The oxygen-to-metal ratio of an oxide film holding hydroxyl and chlorine

An oxide film that retains hydroxyl groups and chloride ions contains four elements, so its composition is described by three ratios: oxygen, hydrogen and chlorine to metal. These three are not independent. We derive the relation between them first from the charge balance of the finished film and then from the conservation of atoms in the reactions of atomic layer deposition. We then express it in atomic fractions, follow it through the removal of the hydrogen and chlorine, and apply it to a model titanium oxide film.

1. Definitions and premises

Consider a region in the interior of a film of uniform composition, large enough that the ratios of its atom numbers do not depend on where its boundary is drawn. Let it contain N_M atoms of a metal M, N_O oxygen atoms, N_H hydrogen atoms and N_Cl chlorine atoms. Define

x = N_O/N_M,   h = N_H/N_M,   c = N_Cl/N_M.   (1)

The quantity x is the oxygen-to-metal ratio O/M. It counts every oxygen atom, including those that belong to hydroxyl groups. The quantities h and c are numbers of atoms per metal atom, and are to be distinguished from the atomic fractions introduced in Section 5.

Charges are counted with oxidation numbers, in units of the elementary charge e. In this convention the electrons of each bond are assigned to the more electronegative partner, and the oxidation number of an atom is its nuclear charge number minus the number of electrons assigned to it. Every electron is assigned once. The sum of the oxidation numbers is therefore the net charge in units of e, however the electrons are distributed along the bonds, and the argument needs no assumption that the bonding is fully ionic.

The premises are the following.

P1. The film contains M, O, H and Cl and no other element.

P2. Every metal atom has the same oxidation number +z, called its valence.

P3. Every hydrogen atom has oxidation number +1 and belongs to a hydroxyl group. Every oxygen atom has oxidation number −2 and is either an oxide ion O²⁻ or the oxygen of a hydroxyl group. A hydroxyl group thus carries the charge −2 + 1 = −1 and is written OH⁻.

P4. Every chlorine atom is a chloride ion Cl⁻.

P5. The region is electrically neutral and holds no electrons or holes beyond those counted in P2 to P4.

None of these premises refers to the arrangement of the atoms. What follows from them holds for an amorphous film and for a crystalline one, at any density and for any coordination number of the metal.

2. The charge balance

Let u be the number of oxide ions per metal atom. By P3 each hydroxyl group contains one hydrogen atom and each hydrogen atom lies in a hydroxyl group, so there are h hydroxyl groups per metal atom. Each of them also contains one oxygen atom. The oxygen atoms fall into these two classes, and hence

x = u + h.   (2)

Now add the charges per metal atom. The metal contributes +z by P2. The oxide ions contribute −2u and the hydroxyl groups −h by P3. The chloride ions contribute −c by P4. By P1 there are no other atoms, and by P5 the sum vanishes:

z − 2u − h − c = 0.   (3)

Solving for the number of oxide ions gives

u = (z − h − c)/2.   (4)

Insert this in (2). The hydroxyl oxygen adds h = 2h/2 to the right-hand side, which changes the term −h/2 into +h/2:

O/M = x = (z + h − c)/2.   (5)

This is the required relation. The formula unit of the film is MO_u(OH)_h Cl_c, with u given by (4).

The same sum can be taken element by element instead of group by group. With the oxidation numbers +z, −2, +1 and −1 for M, O, H and Cl, define for any collection of atoms

Q = z N_M − 2N_O + N_H − N_Cl.   (6)

Dividing by N_M gives Q/N_M = z − 2x + h − c. Equation (5) is thus equivalent to the statement Q = 0, a form that is used again in Section 4.

3. Meaning of the signs and range of the relation

For h = c = 0, equation (5) gives x = z/2, the ratio of the pure oxide MO_(z/2). The departure from that value is

x − z/2 = (h − c)/2.   (7)

Hydroxyl and chloride have the same charge, and they enter the number of oxide ions (4) with the same sign. They enter the total oxygen (5) with opposite signs because one of them contains oxygen and the other does not. Three substitutions, each of which leaves the charge unchanged, show this in detail.

Replacing one oxide ion by two hydroxyl groups removes one oxygen atom and brings in two. The gain is one oxygen atom for two hydrogen atoms, which is the coefficient +1/2 of h.

Replacing one oxide ion by two chloride ions removes one oxygen atom and brings in none. The loss is one oxygen atom for two chlorine atoms, which is the coefficient −1/2 of c.

Replacing one oxide ion by one hydroxyl group and one chloride ion removes one oxygen atom and brings in one. The oxygen content stays the same, in agreement with the dependence of (7) on the difference h − c.

Each substitution puts two anions in the place of one. Accordingly the number of anions per metal atom,

u + h + c = (z + h + c)/2,   (8)

rises with both impurities.

Equation (7) divides the films into three classes. A film with h > c has more oxygen per metal atom than the pure oxide, although it contains no peroxide. A film with h < c has less, although none of its metal is reduced. A film with h = c has the ratio z/2 of the pure oxide, whatever the common value of h and c. The value of x taken alone therefore establishes neither the purity of the film nor the valence of its metal.

The numbers h, c and u count atoms and cannot be negative. By (4) the compositions allowed by the premises are those with

h ≥ 0,   c ≥ 0,   h + c ≤ z.   (9)

They fill a triangle in the (h, c) plane. The corner h = c = 0 is the oxide, with x = z/2. The corner h = z, c = 0 is the hydroxide M(OH)_z, with x = z. The corner h = 0, c = z is the chloride MCl_z, with x = 0. Since x is linear in h and c, its extreme values on the triangle lie at corners, so that 0 ≤ x ≤ z. No expansion in h or c was made in deriving (5), and it holds over the whole triangle.

4. The same relation from the growth reactions

Let the film be grown by cycles consisting of a pulse of the chloride MCl_z, a purge, a pulse of water and a purge. In this section we set aside the oxidation numbers and the neutrality condition, keep the definitions (1), and adopt two premises about the growth.

G1. The species that pass between the gas and the solid, in either direction, are MCl_z, H₂O and HCl, and no others.

G2. The growth is steady. The outer zone of the film, in which reactions still go on, contains the same numbers of atoms of each element at the end of every cycle.

By G2 the atoms gained by the sample in one complete cycle are equal in number, element by element, to those of the slice of finished film added in that cycle. The composition of the film is therefore the composition of the net gain per cycle.

Refer this gain to one metal atom. By G1 the metal arrives as MCl_z, so the net consumption of MCl_z is one molecule. The oxygen arrives as water, so the net consumption of water is x molecules. Let y be the net number of HCl molecules released. The overall reaction of the cycle is

MCl_z + x H₂O → MO_x H_h Cl_c + y HCl,   (10)

where the solid is written by its elements. The metal and the oxygen are balanced by construction. The balances of chlorine and of hydrogen are

z = c + y,   2x = h + y.   (11)

The first gives

y = z − c,   (12)

and inserting this in the second gives 2x = h + z − c. This is equation (5) again. Each chlorine atom that leaves the solid takes one hydrogen atom with it, and h further hydrogen atoms stay behind. The water must supply these z − c + h hydrogen atoms, and it delivers one oxygen atom with every two of them.

The agreement of the two derivations has a simple origin. Seek weights α_M, α_O, α_H and α_Cl such that the weighted sum of the atom numbers of the solid is unchanged by every exchange allowed by G1. The weighted sum must then vanish for each of the three molecules:

α_M + z α_Cl = 0 for MCl_z,
α_O + 2α_H = 0 for H₂O,
α_H + α_Cl = 0 for HCl.   (13)

The third equation gives α_Cl = −α_H, the second α_O = −2α_H, and the first then α_M = z α_H. The solution is unique up to a common factor. With α_H = 1 the weights are z, −2, +1 and −1, which are the oxidation numbers of Section 1, and the conserved sum is the quantity Q of (6). Thus G1 supplies one linear conservation law and no second one. It fixes x when h and c are known, and it leaves h and c to be determined by the extents of the individual reactions.

To see how these extents enter, resolve the cycle into four kinds of step. A dash denotes a bond to a metal atom of the solid. After each step we list the change in the atom numbers of the solid, in the order (ΔN_M, ΔN_O, ΔN_H, ΔN_Cl).

(a) Chemisorption of the chloride on j hydroxyl groups:
j (–OH) + MCl_z → (–O)_j MCl_(z−j) + j HCl,
with the change (1, 0, −j, z − j).

(b) Hydrolysis of a chloride ligand:
–Cl + H₂O → –OH + HCl,
with the change (0, 1, 1, −1).

(c) Condensation of two hydroxyl groups into an oxygen bridge:
2 (–OH) → –O– + H₂O,
with the change (0, −1, −2, 0).

(d) Elimination of hydrogen chloride:
–OH + –Cl → –O– + HCl,
with the change (0, 0, −1, −1).

The changes in Q are z − j − (z − j) = 0 for (a), −2 + 1 + 1 = 0 for (b), 2 − 2 = 0 for (c) and −1 + 1 = 0 for (d). A step run backwards has the opposite changes and also conserves Q. The readsorption of HCl, which is the reverse of (b) or of (d), is included in this way.

Per metal atom deposited, step (a) occurs once, and j now stands for its mean number of exchanged ligands. Let steps (b), (c) and (d) occur b, w and s times, these being net numbers in which a reverse step counts negatively. Adding the changes gives

x = b − w,
h = b − j − 2w − s,
c = z − j − b − s.   (14)

In the combination z + h − c the terms in j and s cancel, and

z + h − c = 2b − 2w = 2x.   (15)

Equation (5) therefore holds for any values of j, b, w and s. In particular, neither half-cycle has to reach saturation. Within G1 and G2, the temperature, the doses and the purge times can change x through their effect on h − c, and two processes that leave the same h − c give the same oxygen-to-metal ratio.

5. Atomic fractions and the hydroxyl share of the oxygen

Define the atomic fraction of an element as its number of atoms divided by the total number of atoms, hydrogen included. Write the four fractions as f_M, f_O, f_H and f_Cl. By (1),

x = f_O/f_M,   h = f_H/f_M,   c = f_Cl/f_M.   (16)

The fractions add up to one, and they satisfy Q = 0 divided by the total number of atoms:

f_M + f_O + f_H + f_Cl = 1,
z f_M − 2f_O + f_H − f_Cl = 0.   (17)

Take f_H and f_Cl as known. Adding twice the first equation to the second eliminates f_O and leaves (z + 2) f_M + 3f_H + f_Cl = 2. Hence

f_M = (2 − 3f_H − f_Cl)/(z + 2).   (18)

The oxygen fraction follows from the first of equations (17). On putting 1 − f_H − f_Cl − f_M over the denominator z + 2, the constant terms give z, the terms in f_H give −(z + 2) + 3 = −(z − 1), and the terms in f_Cl give −(z + 2) + 1 = −(z + 1):

f_O = [z − (z − 1) f_H − (z + 1) f_Cl]/(z + 2).   (19)

The ratio of (19) to (18) is

x = [z − (z − 1) f_H − (z + 1) f_Cl]/(2 − 3f_H − f_Cl).   (20)

Two atomic fractions thus determine the whole elemental composition. Equivalently, (7) and (16) give

x − z/2 = (f_H − f_Cl)/(2f_M).   (21)

The excess of oxygen has the sign of f_H − f_Cl. Its magnitude exceeds that of half this difference by the factor 1/f_M, which is the conversion from a count per atom of the film to a count per metal atom.

The condition h + c ≤ z of (9) becomes f_H + f_Cl ≤ z f_M. Inserting (18), multiplying by z + 2 and collecting terms gives (4z + 2) f_H + (2z + 2) f_Cl ≤ 2z, or

(2z + 1) f_H + (z + 1) f_Cl ≤ z.   (22)

The composition can also be specified through the share of the oxygen that is present as hydroxyl. For x > 0 this share is

φ = h/x = 2h/(z + h − c).   (23)

By (2) it lies between 0 and 1. Putting h = φx in (5) gives 2x = z + φx − c, and therefore

x = (z − c)/(2 − φ),   h = φ(z − c)/(2 − φ).   (24)

Under P1 to P5, the division of the oxygen between oxide and hydroxyl, together with the chlorine-to-metal ratio, determines the hydrogen content without a separate count of hydrogen atoms.

6. Removal of the hydrogen and chlorine

Let a finished film undergo steps (c) and (d), with no loss of metal. Suppose that it releases w′ molecules of water and s′ molecules of HCl per metal atom. From the changes listed in Section 4, its new ratios are

x′ = x − w′,   h′ = h − 2w′ − s′,   c′ = c − s′.   (25)

These satisfy (5), because (z + h′ − c′)/2 = (z + h − c)/2 − w′ = x′. Release of HCl leaves the oxygen-to-metal ratio unchanged, and release of water lowers it by one for each molecule lost per metal atom.

The film becomes the pure oxide when h′ = c′ = 0. The condition c′ = 0 fixes s′, and h′ = 0 then fixes w′:

s′ = c,   w′ = (h − c)/2.   (26)

By (7) the final ratio is x′ = z/2. For h ≥ c both numbers in (26) are non-negative, so the film contains enough hydrogen to carry off all its chlorine as HCl. For h < c the required w′ is negative, and the film must take up (c − h)/2 molecules of water per metal atom. Without such an uptake w′ ≥ 0, and (25) gives c′ = h′ + c − h + 2w′ ≥ c − h. At least c − h chlorine atoms per metal atom then remain. The sign of x − z/2 thus decides whether the atom balance allows these two reactions to yield the pure oxide without a supply of water.

The accompanying change of mass follows from the atomic masses m_M, m_O, m_H and m_Cl. The masses per metal atom of the film and of the pure oxide are

μ = m_M + x m_O + h m_H + c m_Cl,   μ₀ = m_M + (z/2) m_O.   (27)

Subtract, use (7) for x − z/2, and split the hydrogen as h = c + (h − c). The result is

μ − μ₀ = c (m_H + m_Cl) + [(h − c)/2] (2m_H + m_O),   (28)

which is the mass of the HCl and the water in (26). The fraction of its mass that the film loses on conversion to the pure oxide is (μ − μ₀)/μ.

7. The part played by each premise

The balance of Section 2 can be repeated with P2, P3 and P5 relaxed. Let a fraction r of the metal atoms have the valence z − 1. Of the h hydrogen atoms per metal atom, let k be hydride ions H⁻ and let 2p belong to p intact water molecules. Let the film carry a net charge qe per metal atom. The symbols x and h still count all the oxygen and all the hydrogen.

The number of hydroxyl groups per metal atom is now h − k − 2p. The number of oxide ions is the total oxygen less that in water and in hydroxyl, namely x − p − (h − k − 2p) = x − h + k + p. The water molecules are neutral, so the sum of the charges is

(z − r) − 2(x − h + k + p) − (h − k − 2p) − k − c = q.   (29)

The terms in p cancel, and the rest reduces to z − r − 2x + h − 2k − c = q. Hence

x = (z + h − c)/2 − k − (r + q)/2.   (30)

Several consequences follow. First, p is absent from (30). Equation (5) remains true when some of the hydrogen is present as molecular water, since one H₂O has the same atoms as two OH⁻ less one O²⁻, and the same charge. The division (4) of the oxygen, and the identification of h/x with the hydroxyl share, do require P3. Hydride, on the other hand, lowers x by k at fixed total hydrogen, because each such atom has its oxidation number changed from +1 to −1.

Second, for a neutral film without hydride, (30) can be solved for the mean valence of the metal:

z − r = 2x − h + c.   (31)

All three ratios are needed to find it. Leaving the hydrogen out of (31) raises the inferred valence by h, and leaving the chlorine out lowers it by c.

Third, comparison of (30) with (6) shows that Q/N_M = r + 2k + q. Growth under G1 and G2 gives Q = 0. If the film is also neutral, then r + 2k = 0, and since neither r nor k can be negative, both vanish. A neutral film with reduced metal or hydride has Q/N_M = r + 2k > 0. The loss of one Cl₂ molecule, an exchange outside G1, raises the Q of the solid by 2, which corresponds to the reduction of two metal atoms by one unit each.

Finally, the net charge q is limited by electrostatics. Take a laterally infinite film of thickness d on a grounded conductor, with a uniform relative permittivity ε_r and n_M metal atoms per unit volume. Let its net charge be spread uniformly, with the density ρ = q e n_M, and let the field vanish beyond the free surface, which carries no sheet charge. We use SI units, with ε₀ the vacuum permittivity, and measure the distance t from the conductor. Gauss's law, dE/dt = ρ/(ε₀ε_r), with E(d) = 0 gives the field

E(t) = −ρ (d − t)/(ε₀ε_r).   (32)

The potential of the free surface relative to the conductor is minus the integral of E from 0 to d. The integral of d − t over this interval is d²/2, so

U = q e n_M d²/(2ε₀ε_r).   (33)

By (30) the net charge shifts x by δx = −q/2. If the magnitude of U does not exceed a value U_max, then

|δx| ≤ ε₀ε_r U_max/(e n_M d²).   (34)

At a given limit on the surface potential, the departure from (5) that a net charge can cause falls as the inverse square of the thickness.

8. Numerical illustration: titanium oxide from TiCl₄ and water

Consider a film grown from TiCl₄ and water at 150 °C under G1 and G2 and satisfying P1 to P5, so that M is Ti and z = 4. The temperature does not appear in (5) and acts through the hydrogen and chlorine contents. For these we assume the atomic fractions f_H = 0.05 and f_Cl = 0.02. They are parameters of a model film, and the results below are those of the model.

The left-hand side of (22) is 9f_H + 5f_Cl = 0.55, which is less than 4, so the composition is allowed. Equations (18) and (19) give

f_Ti = (2 − 3f_H − f_Cl)/6 = 0.305,
f_O = (4 − 3f_H − 5f_Cl)/6 = 0.625.

By (16) the numbers of hydrogen and chlorine atoms per titanium atom are

h = 0.164,   c = 0.066.

Starting from the value 2 of TiO₂, the hydroxyl raises the ratio by h/2 = 0.082 and the chloride lowers it by c/2 = 0.033. Equation (5) gives

O/Ti = (4 + h − c)/2 = 2.049,

which agrees with f_O/f_Ti. By (4) there are u = 1.885 oxide ions per titanium atom, and by (23) the hydroxyl groups hold 8.0 % of the oxygen. The oxide ions balance 3.770 of the four positive charges of each titanium atom, the hydroxyl groups 0.164 and the chloride ions 0.066. According to (10) and (12), the growth consumes 2.049 molecules of water and releases 3.934 molecules of HCl for each titanium atom deposited.

How would O/Ti change if the film held other amounts of hydrogen and chlorine? The plot shows (20) for z = 4 as a function of f_H, without chlorine and at three fixed chlorine fractions, with the model film lying where the curve for f_Cl = 0.02 meets the vertical line at f_H = 0.05. Hydrogen raises the ratio and chlorine lowers it, and each curve reaches the value 2 of TiO₂ at f_H = f_Cl, so a film that holds much of both can have the same O/Ti as the pure oxide.

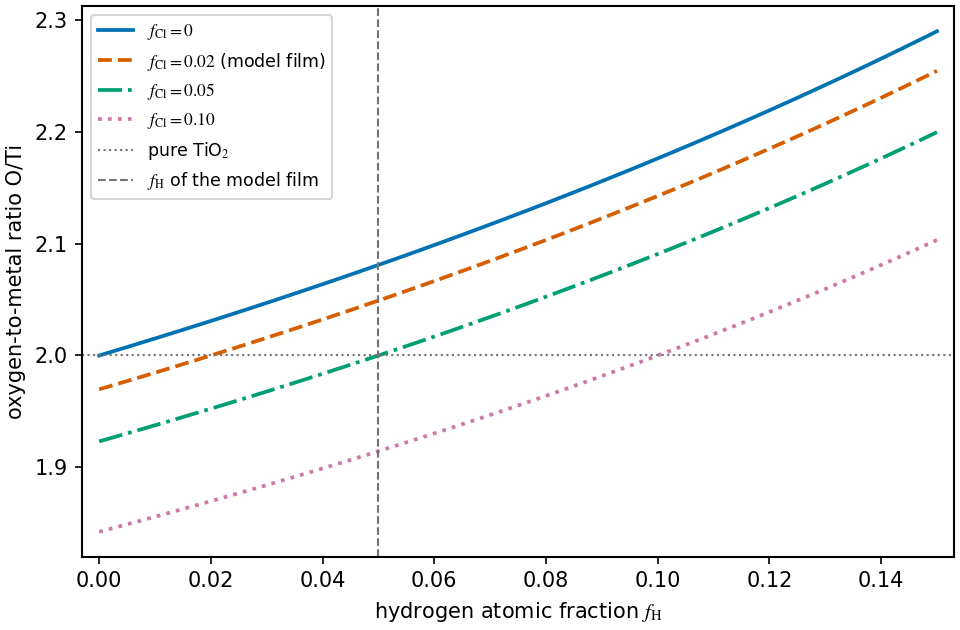

Equation (31) returns the valence 4 when all three ratios are used. With the hydrogen left out it would give 4.16. With the chlorine left out it would give 3.93, and so would assign the valence 3 to 6.6 % of the titanium in a film that contains none in that state.

Since h > c, the model film holds enough hydrogen to carry off all its chlorine. By (26), conversion to TiO₂ releases 0.066 molecules of HCl and 0.049 molecules of water per titanium atom. With the atomic masses 47.867 amu for Ti, 15.999 amu for O, 1.008 amu for H and 35.45 amu for Cl, equation (27) gives μ = 83.142 amu and μ₀ = 79.865 amu. The conversion removes 3.9 % of the mass of the film.

To evaluate the bound (34), assume further a thickness d = 20 nm, a titanium density n_M = 3 × 10²² cm⁻³, a relative permittivity ε_r = 40 and a limit U_max = 1 V on the surface potential. Then |δx| ≤ 1.8 × 10⁻⁴, which is less than a hundredth of the oxygen excess x − 2 = 0.049. Within this bound, the model film has O/Ti = 2.049 with all of its titanium in the valence 4, and its excess of oxygen over TiO₂ is half the difference between its hydrogen and chlorine contents per titanium atom.